# The weak-field Hall coefficient from the curvature of the Fermi surface

SI units are used, and the electron has charge $-e$ with $e>0$. The metal is homogeneous and unbounded, and the fields $\mathbf E$ and $\mathbf B$ are static and uniform. The electrons occupy spin-degenerate bands $\varepsilon(\mathbf k)$, periodic in the reciprocal lattice, so an element $d^3k$ holds $d^3k/4\pi^3$ states per unit volume of the crystal. Between collisions an electron stays in its band and obeys the semiclassical equations

$$\mathbf v=\frac1\hbar\nabla\varepsilon,\qquad \hbar\dot{\mathbf k}=-e(\mathbf E+\mathbf v\times\mathbf B).\tag{1}$$

Here and below, $\nabla$ and $\partial_i=\partial/\partial k_i$ act on the wave vector. Four further premises are made.

1. Collisions restore the Fermi function $f_0(\varepsilon)$ with a relaxation time $\tau$ that is the same for all wave vectors and bands and does not depend on $B$.
2. The current is calculated to first order in $\mathbf E$ and to first order in $\mathbf B$.
3. The electrons are degenerate: in the final integrals $-f_0'=-df_0/d\varepsilon$ is replaced by $\delta(\varepsilon-\varepsilon_F)$.
4. The Fermi surface is smooth, and the speed $v=|\mathbf v|$ vanishes nowhere on it.

The symbol $\oint dS$ denotes an integral over area in $\mathbf k$ space, taken over all sheets of the Fermi surface in one Brillouin zone. With $\mathbf B$ along $z$ and the current along $x$, the weak-field Hall coefficient $R_H$ is the limit of $E_y/(j_xB)$ as $B\to0$.

## Problem 1. The distribution function

Write $f=f_0+g$ and take $\mathbf B=B\hat{\mathbf z}$. Solve the steady Boltzmann equation for $g$ to first order in each field, and identify the expansion parameter for a parabolic band.

**Solution.** The Boltzmann equation is $\dot{\mathbf k}\cdot\nabla f=-g/\tau$. Since $\nabla f_0=\hbar\mathbf v f_0'$ is perpendicular to $\mathbf v\times\mathbf B$, the magnetic force has no effect on $f_0$. The term $\mathbf E\cdot\nabla g$ is of second order in $\mathbf E$ and is dropped. What remains is

$$g=e\tau f_0'\,\mathbf E\cdot\mathbf v+\frac{e\tau}{\hbar}(\mathbf v\times\mathbf B)\cdot\nabla g.\tag{2}$$

For a field along $z$,

$$(\mathbf v\times\mathbf B)\cdot\nabla=B\,L,\qquad L=v_y\partial_x-v_x\partial_y.$$

The operator $L$ differentiates along a surface of constant energy, because $L\varepsilon=\hbar(v_yv_x-v_xv_y)=0$. Any function of the energy, $f_0'$ included, can therefore be moved through $L$. Substituting the first term of (2) for $g$ in the second gives

$$g=e\tau f_0'\left[\mathbf E\cdot\mathbf v+\frac{e\tau B}{\hbar}\,L(\mathbf E\cdot\mathbf v)\right].\tag{3}$$

In a parabolic band of mass $m$, $Lv_x=(\hbar/m)v_y$ and $Lv_y=-(\hbar/m)v_x$. Each further substitution then brings a factor $\omega_c\tau$, with $\omega_c=eB/m$, and the weak-field condition is $\omega_c\tau\ll1$.

## Problem 2. The conductivity tensor

Express the conductivity through Fermi-surface integrals. Show that its part linear in $B$ is antisymmetric, and use this to write $\sigma_{xy}$ in a form that treats $x$ and $y$ alike.

**Solution.** The current density is $\mathbf j=-(e/4\pi^3)\int\mathbf v\,g\,d^3k$. Two surfaces that differ in energy by $d\varepsilon$ lie a distance $d\varepsilon/\hbar v$ apart, so $d^3k=dS\,d\varepsilon/\hbar v$. Inserting (3) and integrating over energy gives $j_i=\sum_j(\sigma^{(0)}_{ij}+\sigma^{(1)}_{ij})E_j$, with

$$\sigma^{(0)}_{ij}=\frac{e^2\tau}{4\pi^3\hbar}\oint v_iv_j\,\frac{dS}{v},\qquad \sigma^{(1)}_{ij}=\frac{e^3\tau^2B}{4\pi^3\hbar^2}\oint v_i\,Lv_j\,\frac{dS}{v}.\tag{4}$$

To find the symmetry of $\sigma^{(1)}$, return to the volume integral with a smooth $f_0$. The sum $\sigma^{(1)}_{ij}+\sigma^{(1)}_{ji}$ is proportional to $\int LF\,d^3k$, where $F=f_0'v_iv_j$. The velocity is a gradient, so $\partial_xv_y=\partial_yv_x$ and

$$LF=\partial_x(v_yF)-\partial_y(v_xF).$$

This is the divergence of a periodic field, and its integral over the zone vanishes. Hence $\sigma^{(1)}$ is antisymmetric, and $\sigma^{(1)}_{xy}$ equals half the difference $\sigma^{(1)}_{xy}-\sigma^{(1)}_{yx}$. That difference contains $v_xLv_y-v_yLv_x=-Q_z$, where

$$Q_z=v_x^2\,\partial_yv_y+v_y^2\,\partial_xv_x-2v_xv_y\,\partial_xv_y.\tag{5}$$

The Hall conductivity is therefore

$$\sigma^{(1)}_{xy}=-\frac{e^3\tau^2B}{8\pi^3\hbar^2}\oint Q_z\,\frac{dS}{v}.\tag{6}$$

No crystal symmetry has been assumed up to this point.

## Problem 3. The mean curvature

Define $Q_x$ and $Q_y$ from (5) by cyclic permutation of $x,y,z$. Relate $Q_x+Q_y+Q_z$ to the mean curvature of the Fermi surface.

**Solution.** Orient the surface by the unit normal $\hat{\mathbf n}=\mathbf v/v$, which points from the occupied to the empty states. A small step $d\mathbf k$ in the surface changes the normal by $(d\mathbf k\cdot\nabla)\hat{\mathbf n}$. This is a linear map of the tangent plane into itself, and its eigenvalues are the principal curvatures $\kappa_1$ and $\kappa_2$. The mean curvature is defined as their average,

$$H=\tfrac12(\kappa_1+\kappa_2),$$

and has the dimension of length, since it is a curvature in $\mathbf k$ space.

The divergence of $\hat{\mathbf n}$ is the trace of this map plus the normal contribution $\hat{\mathbf n}\cdot(\hat{\mathbf n}\cdot\nabla)\hat{\mathbf n}$. The latter vanishes because $\hat{\mathbf n}$ has constant length. Thus $2H=\nabla\cdot\hat{\mathbf n}$, and the same holds for any smooth unit vector field that coincides with the normal on the surface. With $\partial_iv=\sum_jv_j\partial_iv_j/v$,

$$2H=\frac{1}{v^3}\Big(v^2\,\nabla\cdot\mathbf v-\sum_{i,j}v_iv_j\,\partial_iv_j\Big).$$

In the bracket the terms $v_i^2\partial_iv_i$ cancel. There remain six terms $v_i^2\partial_jv_j$ with $i\ne j$ and three terms $-2v_iv_j\partial_iv_j$ with $i<j$. These are the nine terms of the three $Q$'s, so

$$Q_x+Q_y+Q_z=2Hv^3.\tag{7}$$

The orientation fixes the sign of $H$. On a sphere of radius $k_F$ filled with electrons the normal points outward and $H=1/k_F$. On a sphere of empty states, a hole sphere, it points inward and $H=-1/k_F$. At a saddle point the principal curvatures have opposite signs, and $H$ takes the sign of the one with the larger magnitude.

## Problem 4. The Hall coefficient of a cubic metal

Let the band structure be invariant under the rotations of a cube. Find $R_H$ in terms of

$$J_1=\oint v\,dS,\qquad J_2=\oint v^2H\,dS,$$

and show that it depends neither on $\tau$ nor on the direction of the field.

**Solution.** Take the coordinate axes along the cube edges. A half turn about one axis reverses the other two components of $\mathbf v$, so the off-diagonal elements of $\sigma^{(0)}$ vanish. A third of a turn about a body diagonal maps the Fermi surface onto itself, preserves $v$ and $dS$, and permutes the axes cyclically. The three diagonal elements are therefore equal, and $v_i^2$ may be replaced by $v^2/3$ in (4). The zero-field conductivity is the scalar

$$\sigma=\frac{e^2\tau}{12\pi^3\hbar}\,J_1.\tag{8}$$

The same rotation permutes $Q_x$, $Q_y$ and $Q_z$. Their integrals with weight $dS/v$ are equal, and by (7) each is $2J_2/3$. Equation (6) becomes

$$\sigma_{xy}=-\frac{e^3\tau^2B}{12\pi^3\hbar^2}\,J_2.\tag{9}$$

For a field in any direction, the antisymmetry found in Problem 2 allows the first-order current to be written as $\mathbf E\times(C\mathbf B)$, with a tensor $C$ that is independent of the fields. The rotations just used reduce $C$ to a multiple of the unit tensor, as they did $\sigma^{(0)}$. Comparison with (9) gives $C=\sigma_{xy}/B$, and to first order in $B$

$$\mathbf j=\sigma\mathbf E+C\,\mathbf E\times\mathbf B,\qquad \mathbf E=\frac{\mathbf j}{\sigma}+\frac{C}{\sigma^2}\,\mathbf B\times\mathbf j.$$

The Hall coefficient is thus $R_H=\sigma_{xy}/(\sigma^2B)$ for every orientation of the field. Inserting (8) and (9),

$$\boxed{R_H=-\frac{12\pi^3}{e}\;\frac{\oint v^2H\,dS}{\left(\oint v\,dS\right)^2}}\tag{10}$$

This holds for a cubic metal under the premises stated at the outset. The factor $\tau^2$ in $\sigma_{xy}$ has cancelled against that in $\sigma^2$. A common factor in all the speeds cancels as well, so $R_H$ is determined by the geometry of the Fermi surface and the relative variation of $v$ over it. Its sign is opposite to that of the mean curvature averaged with weight $v^2$.

Equation (8) yields a second quantity free of $\tau$. Let $S$ be the area of the Fermi surface, $\lambda=\tau J_1/S$ the mean free path averaged over that area, and $\rho=1/\sigma$ the resistivity. Then

$$\rho\lambda=\frac{12\pi^3\hbar}{e^2S}.\tag{11}$$

## Problem 5. Electron and hole spheres

Evaluate (10) for an electron sphere, for a hole sphere, and for a metal that has one of each. Take the speed to be constant on each sphere.

**Solution.** An electron sphere of radius $k_F$ and speed $v_F$ has

$$J_1=4\pi k_F^2v_F,\qquad J_2=4\pi k_Fv_F^2,\tag{12}$$

and encloses the electron density $n=k_F^3/3\pi^2$. Therefore

$$R_H=-\frac{12\pi^3}{e}\,\frac{1}{4\pi k_F^3}=-\frac{1}{ne}.$$

The dependence of $\varepsilon$ on $|\mathbf k|$ has not entered, so the band need not be parabolic. For a hole sphere $J_2$ changes sign and $R_H=1/pe$, where $p$ is the density of empty states inside the sphere.

With both spheres present, the integrals add. Labelling the spheres by $e$ and $h$,

$$J_1=4\pi(k_e^2v_e+k_h^2v_h),\qquad J_2=4\pi(k_ev_e^2-k_hv_h^2).$$

Define the mobility of each sphere by $\mu=e\tau v/\hbar k$, so that (8) reads $\sigma=e(n\mu_e+p\mu_h)$. Eliminating the speeds in favour of the mobilities, and the radii in favour of the densities, turns (10) into the two-band formula

$$R_H=\frac{p\mu_h^2-n\mu_e^2}{e\,(n\mu_e+p\mu_h)^2}.$$

In a compensated metal, $n=p$, the sphere with the higher mobility sets the sign.

## Problem 6. Ellipsoidal pockets

A cubic model metal has three separate electron pockets, each a spheroid whose axis lies along a different cube edge. Each is parabolic, with mass $m_l$ along its axis and $m_t$ across it. Find the Hall factor $r=-neR_H$, where $n$ is the total electron density.

**Solution.** Measure the wave vector $\mathbf q$ from the centre of a pocket. Then $v_i=\hbar q_i/m_i$ and $\partial_iv_j=\hbar\delta_{ij}/m_i$, and (7) gives

$$2Hv^3=\hbar\sum_{i\ne j}\frac{v_i^2}{m_j},$$

where the sum runs over the six ordered pairs. Since $v_i/v$ is a component of the outward normal, the divergence theorem gives

$$\oint v_i^2\,\frac{dS}{v}=\int\partial_iv_i\,d^3k=\frac{\hbar V}{m_i}$$

for one pocket of volume $V$. The three pockets contribute equally to $J_1$ and to $J_2$, and their total volume is $4\pi^3n$. Hence

$$J_1=4\pi^3n\hbar\left(\frac{2}{m_t}+\frac1{m_l}\right),\qquad J_2=4\pi^3n\hbar^2\left(\frac1{m_t^2}+\frac{2}{m_tm_l}\right).$$

With $\eta=m_l/m_t$, equation (10) yields

$$r=\frac{3\eta(\eta+2)}{(2\eta+1)^2}=1-\left(\frac{\eta-1}{2\eta+1}\right)^2.\tag{13}$$

An assumed mass ratio $\eta$ = 5 gives $r$ = 0.868. For any $\eta\ne1$ the Hall factor is below unity, so the apparent density $1/e|R_H|$ exceeds $n$ although the relaxation time is uniform.

## Problem 7. A warped sphere

A model wiring metal has a single closed electron surface. In the direction of the unit vector $(\hat k_x,\hat k_y,\hat k_z)$ its radius and speed are

$$k=k_0(1+aK),\qquad v=v_0(1+bK),\qquad K=\tfrac52\left(\hat k_x^4+\hat k_y^4+\hat k_z^4-\tfrac35\right).$$

The parameter $a$ sets the shape of the surface, and $b$ sets, independently, the spacing of the neighbouring energy surfaces. Find $r$ to second order in $a$ and $b$. Find also the error made by inferring $\rho\lambda$ from $R_H$ as though the surface were a sphere.

**Solution.** Let $\nabla_\Omega$ be the gradient on the unit sphere, and let angle brackets denote the average over directions. The polynomial $k^4K$ is homogeneous of degree four and satisfies Laplace's equation, so $K$ is a spherical harmonic of degree four. It follows that

$$\langle K\rangle=0,\qquad\nabla_\Omega^2K=-20K,\qquad\langle|\nabla_\Omega K|^2\rangle=20s,$$

with $s=\langle K^2\rangle$. The averages $\langle\hat k_x^4\rangle=1/5$, $\langle\hat k_x^8\rangle=1/9$ and $\langle\hat k_x^4\hat k_y^4\rangle=1/105$ give $s=4/21$.

Measure $k$ in units of $k_0$ and put $u=aK$. The surface is a level set of $k-u$, whose unit normal is

$$\hat{\mathbf n}=\frac1W\left(\hat{\mathbf k}-\frac{\nabla_\Omega u}{k}\right),\qquad W=\sqrt{1+\frac{|\nabla_\Omega u|^2}{k^2}}.$$

Its divergence in spherical coordinates is

$$2H=\frac1{k^2}\frac{\partial}{\partial k}\frac{k^2}{W}-\frac1{k^2}\nabla_\Omega\cdot\frac{\nabla_\Omega u}{W}.$$

To second order, $k^2/W=k^2-\frac12|\nabla_\Omega u|^2$, and $W$ may be set to unity in the last term. Then $2H=2/k-\nabla_\Omega^2u/k^2$, to be evaluated at $k=1+u$. The area element is $k^2W\,d\Omega$, so to the same order

$$dS=\left[(1+u)^2+\tfrac12|\nabla_\Omega u|^2\right]d\Omega,$$

$$H\,dS=\left[1+u-\tfrac12\nabla_\Omega^2u+\tfrac12|\nabla_\Omega u|^2\right]d\Omega.$$

Multiply the first by $v$ and the second by $v^2$, integrate, and restore $k_0$. Terms linear in $K$ average to zero, leaving

$$J_1=4\pi k_0^2v_0\left[1+s(11a^2+2ab)\right],$$

$$J_2=4\pi k_0v_0^2\left[1+s(10a^2+22ab+b^2)\right].$$

The enclosed density follows from $\langle(1+u)^3\rangle$ and is $n=(k_0^3/3\pi^2)(1+3sa^2)$. Combining these in $r=12\pi^3nJ_2/J_1^2$ gives

$$r=1+\frac4{21}\left(-9a^2+18ab+b^2\right).\tag{14}$$

There is no first-order term. Warping at constant speed lowers $r$, and a varying speed on an undistorted sphere raises it. The cross term is positive when the electrons are faster on the bulges, where the curvature is greater. For the assumed values $a$ = 0.05 and $b$ = 0.1, equation (14) gives $r$ = 1.015; reversing the sign of $b$ gives $r$ = 0.980.

The second-order result (14) is plotted against the warping $a$ for constant speed, $b=0$, and for $b$ = ±0.1. At constant speed $r$ falls quadratically below the value $r=1$ given by counting electrons. Over the range shown, the cross term outweighs this fall and keeps $r$ above unity when the electrons are faster on the bulges, and it steepens the fall when they are slower there.

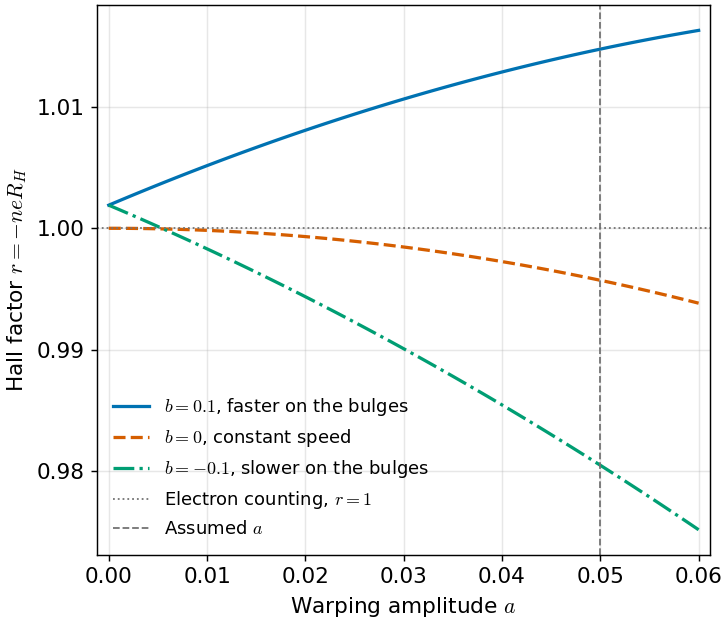

A sphere with the same Hall coefficient would have the area $S_H=4\pi(3\pi^2n/r)^{2/3}$, whereas the warped surface has $S=4\pi k_0^2(1+11sa^2)$. By (11), the ratio of the inferred product to the true one is, to second order,

$$\frac{(\rho\lambda)_H}{\rho\lambda}=\frac{S}{S_H}=1+\frac4{21}\left(3a^2+12ab+\tfrac23b^2\right).\tag{15}$$

For the same two parameter sets this ratio is 1.014 and 0.991.

## Problem 8. Sodium as a spherical check

Model sodium by the following assumptions: a body-centred cubic lattice with cube edge $d$ = 0.42 nm, one conduction electron per atom, a parabolic band with the free-electron mass $m$, and $\tau$ = 3 × 10⁻¹⁴ s. All numbers below belong to this model. The field is $B$ = 1 T.

(a) Show that the Fermi sphere lies inside the first Brillouin zone.

(b) Evaluate $\sigma$, $\sigma_{xy}$ and $R_H$ from the surface integrals.

(c) Check the result by solving (2) without expanding in $B$.

(d) Find the Hall voltage of a strip of thickness $t$ = 1000 nm along the field that carries $I$ = 0.01 A, treating the strip as bulk metal.

**Solution.** (a) The cubic cell holds two atoms, so $n=2/d^3$ = 2.70 × 10²⁸ m$^{-3}$ and $k_F=(3\pi^2n)^{1/3}$ = 9.28 nm$^{-1}$. The shortest reciprocal lattice vectors are of the type $(2\pi/d)(1,1,0)$, which places the nearest zone faces at the distance $\sqrt2\,\pi/d$ = 10.6 nm$^{-1}$ from the centre. The ratio of $k_F$ to this distance is 0.877, independent of $d$. The sphere touches no face, and (12) applies.

(b) With $v_F=\hbar k_F/m$, the quantities entering (10) and those that follow from them are:

| Quantity | Formula | Value |
|---|---|---|
| Fermi speed | $\hbar k_F/m$ | 1.07 × 10⁶ m/s |
| Mean curvature | $1/k_F$ | 0.108 nm |
| $J_1$ | (12) | 1.16 × 10²⁷ m$^{-1}$ s$^{-1}$ |
| $J_2$ | (12) | 1.35 × 10²³ m s$^{-2}$ |
| $\sigma$ | (8) | 2.28 × 10⁷ S/m |
| $\sigma_{xy}$ | (9) | −1.20 × 10⁵ S/m |
| $R_H$ | (10) | −2.31 × 10⁻¹⁰ m$^3$/C |
| $\lambda$ | $v_F\tau$ | 32.2 nm |
| $\rho\lambda$ | (11) | 1.41 × 10⁻¹⁵ Ω m$^2$ |

Counting electrons gives $-1/ne=-d^3/2e$ = −2.31 × 10⁻¹⁰ m$^3$/C, in agreement with the curvature integral. Doubling $\tau$ would double $\sigma$, quadruple $\sigma_{xy}$ and leave $R_H$ unchanged.

(c) Try $g=e\tau f_0'\,\mathbf A\cdot\mathbf v$ with a constant vector $\mathbf A$. In the parabolic band $\nabla(\mathbf A\cdot\mathbf v)=\hbar\mathbf A/m$, and $(\mathbf v\times\mathbf B)\cdot\mathbf A=\mathbf v\cdot(\mathbf B\times\mathbf A)$. Equation (2) is then satisfied for all $\mathbf v$ if

$$\mathbf E=\mathbf A-\frac{e\tau}{m}\,\mathbf B\times\mathbf A.$$

The trial function is the zero-field solution with $\mathbf A$ in place of $\mathbf E$, so $\mathbf j=\sigma\mathbf A$, where (8) and (12) give $\sigma=ne^2\tau/m$. Therefore

$$\mathbf E=\frac{\mathbf j}{\sigma}-\frac1{ne}\,\mathbf B\times\mathbf j.$$

For this band, equation (2) thus gives $R_H=-1/ne$ to all orders in $B$. Inverting the relation gives

$$\sigma_{xy}=-\frac{\sigma\,\omega_c\tau}{1+(\omega_c\tau)^2},$$

whose term linear in $B$ is (9). Here $\omega_c\tau$ = 0.00528, so the magnitude of (9) exceeds that of the unexpanded Hall conductivity by the fraction $(\omega_c\tau)^2$ = 2.78 × 10⁻⁵.

(d) Let the strip have width $w$ along $y$, so that $j_x=I/wt$. Define the Hall voltage as the potential of the edge at $y=0$ minus that of the edge at $y=w$. Then

$$V_H=E_yw=\frac{R_HIB}{t},$$

which is −2.31 × 10⁻⁶ V for the sodium model. The voltage is independent of the width and of the relaxation time, and its negative sign is that required by (10) for a Fermi surface of positive mean curvature.